# Why is a strained AlAs bilayer taller than $a_f/2$?

**Question.** I am modelling atomic layer epitaxy of AlAs on GaAs(001), with one Al plane and one As plane added per cycle. I expected a growth per cycle of $a_f/2$, half the film's lattice constant, or perhaps $a_s/2$, since the film copies the substrate. Instead I was given

$$G=\frac{a_f}{2}\left[1-2\,\frac{C_{12}}{C_{11}}\,e\right],\qquad e=\frac{a_s-a_f}{a_f}.$$

Where does the factor $2C_{12}/C_{11}$ come from? Is there a model with a handful of atoms in which I can see it without taking elasticity theory on trust?

---

**Answer.** One atom and its four bonds are enough. The substrate fixes the two in-plane strains, the free surface lets the height adjust, and the competition between bond stretching and bond bending sets the ratio $C_{12}/C_{11}$.

## Premises

- Each cycle completes one Al plane and one As plane.
- The film is coherent: its in-plane lattice constant is $a_s$, held by a thick substrate.
- The top surface carries no normal load.
- Surface and interface displacements are the same after each cycle, so they cancel from the thickness increment.

Strains are measured from the relaxed cubic film: $e_{xx}=e_{yy}=e$ and $e_{zz}=e_z$. Successive (001) planes of the relaxed film are $b=a_f/4$ apart, so a bilayer adds $2b=a_f/2$. In the strained film it adds

$$G=\frac{a_f}{2}(1+e_z).$$

The task is to find $e_z$.

## The four-bond model

Put an As atom at the origin. Its bonds to four Al atoms are $\mathbf r_i=b\,\mathbf s_i$, with

$$\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).$$

These are all the bonds of one primitive cell, whose volume is $a_f^3/4=16b^3$. Let $b^2d_{ij}$ be the first-order change of $\mathbf r_i\cdot\mathbf r_j$, and take the energy per cell as

$$U=K_s\sum_i d_{ii}^2+K_b\sum_{i<j}d_{ij}^2 ,\qquad K_s,K_b>0.$$

$K_s$ penalises stretching and $K_b$ penalises bending. The bonds seen from an Al atom are $-\mathbf r_i$, with the same dot products, so $K_b$ covers the angles at both kinds of atom.

The As atom may also shift relative to the Al sublattice, by $b\,\mathbf w$. Then, with $E=\mathrm{diag}(e,e,e_z)$,

$$d_{ij}=2\,\mathbf s_i\cdot E\,\mathbf s_j-\mathbf s_i\cdot\mathbf w-\mathbf s_j\cdot\mathbf w .$$

For $\mathbf w=0$ there are three kinds of change:

| Quantity | Number | $d_{ij}$ |
|---|---|---|
| squared bond lengths | 4 | $2(2e+e_z)$ |
| pairs with one bond up, one down | 4 | $-2e_z$ |
| pairs with both up or both down | 2 | $2(e_z-2e)$ |

When $\mathbf w$ is included, its cross terms with the strain cancel in the sums:

$$U=16K_s(2e+e_z)^2+K_b\left[16e_z^2+8(e_z-2e)^2\right]+(16K_s+8K_b)\,|\mathbf w|^2 .$$

The last term is smallest at $\mathbf w=0$, so the As atom stays centred. One unknown is left.

## Solving for the height

Setting the derivative with respect to $e_z$ to zero gives

$$16\left[(2K_s+3K_b)\,e_z+2(2K_s-K_b)\,e\right]=0,$$

$$e_z=-2\,\frac{2K_s-K_b}{2K_s+3K_b}\,e .$$

The coefficient of $e_z^2$ in $U$ is positive, so this is the minimum.

To identify the ratio, divide $U$ by $16b^3$ and compare it with the cubic elastic energy density for the same strains,

$$\frac{C_{11}}{2}(2e^2+e_z^2)+C_{12}(e^2+2e\,e_z).$$

All three coefficients match if

$$C_{11}=\frac{2K_s+3K_b}{b^3},\qquad C_{12}=\frac{2K_s-K_b}{b^3}.$$

Therefore $e_z=-2(C_{12}/C_{11})e$, and $G$ is the formula you were given. Within this harmonic model it holds with no further approximation.

Two limits show what the springs do:

- **$K_b\to0$:** $C_{12}\to C_{11}$ and $e_z\to-2e$. The height changes so that the bond lengths are preserved to first order.
- **$K_b=2K_s$:** $C_{12}=0$, and the height does not respond to the in-plane strain.

## Comparison with the general statement

For any cubic film in linear elasticity, with its cube axes along $x,y,z$, the free surface requires

$$\sigma_{zz}=C_{11}e_z+2C_{12}e=0 .$$

This is the same condition as the one found from the four bonds. The 2 counts the two in-plane directions, each of which contributes $C_{12}e$ to the normal stress. The general argument needs no particular force law; the small model supplies one and expresses both elastic constants through it.

## Numbers

I use the compiled AlAs values $C_{11}=$ 119.9 GPa and $C_{12}=$ 57.5 GPa (Krieger 1995). The lattice constants are assumed model parameters: $a_f=$ 5.66 Å for the film and $a_s=$ 5.65 Å for the substrate. The heights below therefore belong to this model pair.

Inverting the expressions for the elastic constants gives

$$K_s=\frac{b^3(C_{11}+3C_{12})}{8},\qquad K_b=\frac{b^3(C_{11}-C_{12})}{4},$$

or 0.646 eV and 0.276 eV. The strains are $e=$ −0.177 % and $e_z=$ 0.169 %.

| Estimate of the growth per cycle | Value (Å) |
|---|---|
| half the substrate constant, $a_s/2$ | 2.825000 |
| half the relaxed film constant, $a_f/2$ | 2.830000 |
| coherent film, $G$ | 2.834796 |

The coherent bilayer is taller than either of your two guesses. The film is compressed in the plane, and since $C_{12}>0$ it expands along the free direction. Using $a_s/2$ would give the height change the wrong sign.

The excess over $a_f/2$ adds up: after $1/e_z\approx$ 590 cycles, if the film is still coherent, it is thicker by one relaxed bilayer than the same number of relaxed bilayers.

## What if the strain is not treated to first order?

The same four bonds also give a closed form when the dot products are kept in full. Hold the As atom at its centred position, where the fourfold rotoinversion axis makes the force on it vanish. Define

$$p=(1+e)^2-1,\qquad q=(1+e_z)^2-1 .$$

The full changes of the dot products are those in the first table with $2e$ replaced by $p$ and $2e_z$ by $q$. The minimisation is therefore the same and gives $q=-2(C_{12}/C_{11})p$. With $\rho=C_{12}/C_{11}$,

$$G_{\text{full}}=\frac{a_f}{2}\sqrt{1-2\rho\left[(1+e)^2-1\right]}
=\frac{a_f}{2}\left[1-2\rho e-\rho(1+2\rho)e^2+\dots\right].$$

Your formula is the tangent to this curve at zero misfit. For the numbers above, $G-G_{\text{full}}=$ 8.3 × 10⁻⁶ Å. The second-order coefficient belongs to this force law; the first-order one is fixed by $C_{11}$ and $C_{12}$ alone.

Both $G$ and $G_{\text{full}}$ fall as the substrate constant grows, while the guess $a_s/2$ rises. The growth per cycle is plotted against $a_s$, with $a_f=$ 5.66 Å, $C_{11}=$ 119.9 GPa and $C_{12}=$ 57.5 GPa held fixed. All the estimates agree at $a_s=a_f$, where $G$ touches $G_{\text{full}}$; on either side the full result bends below its tangent.

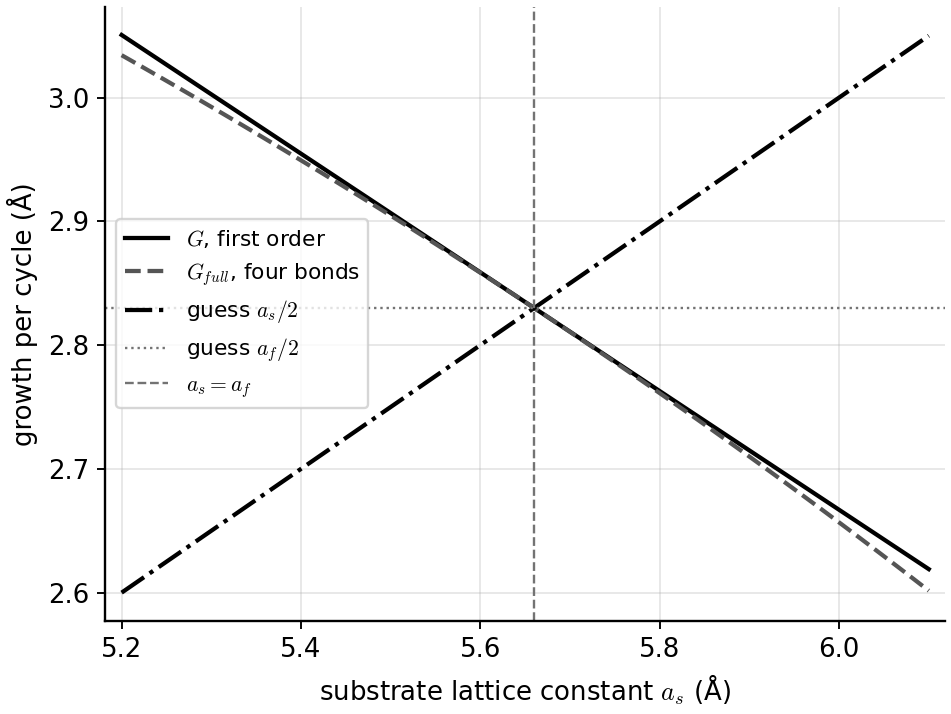

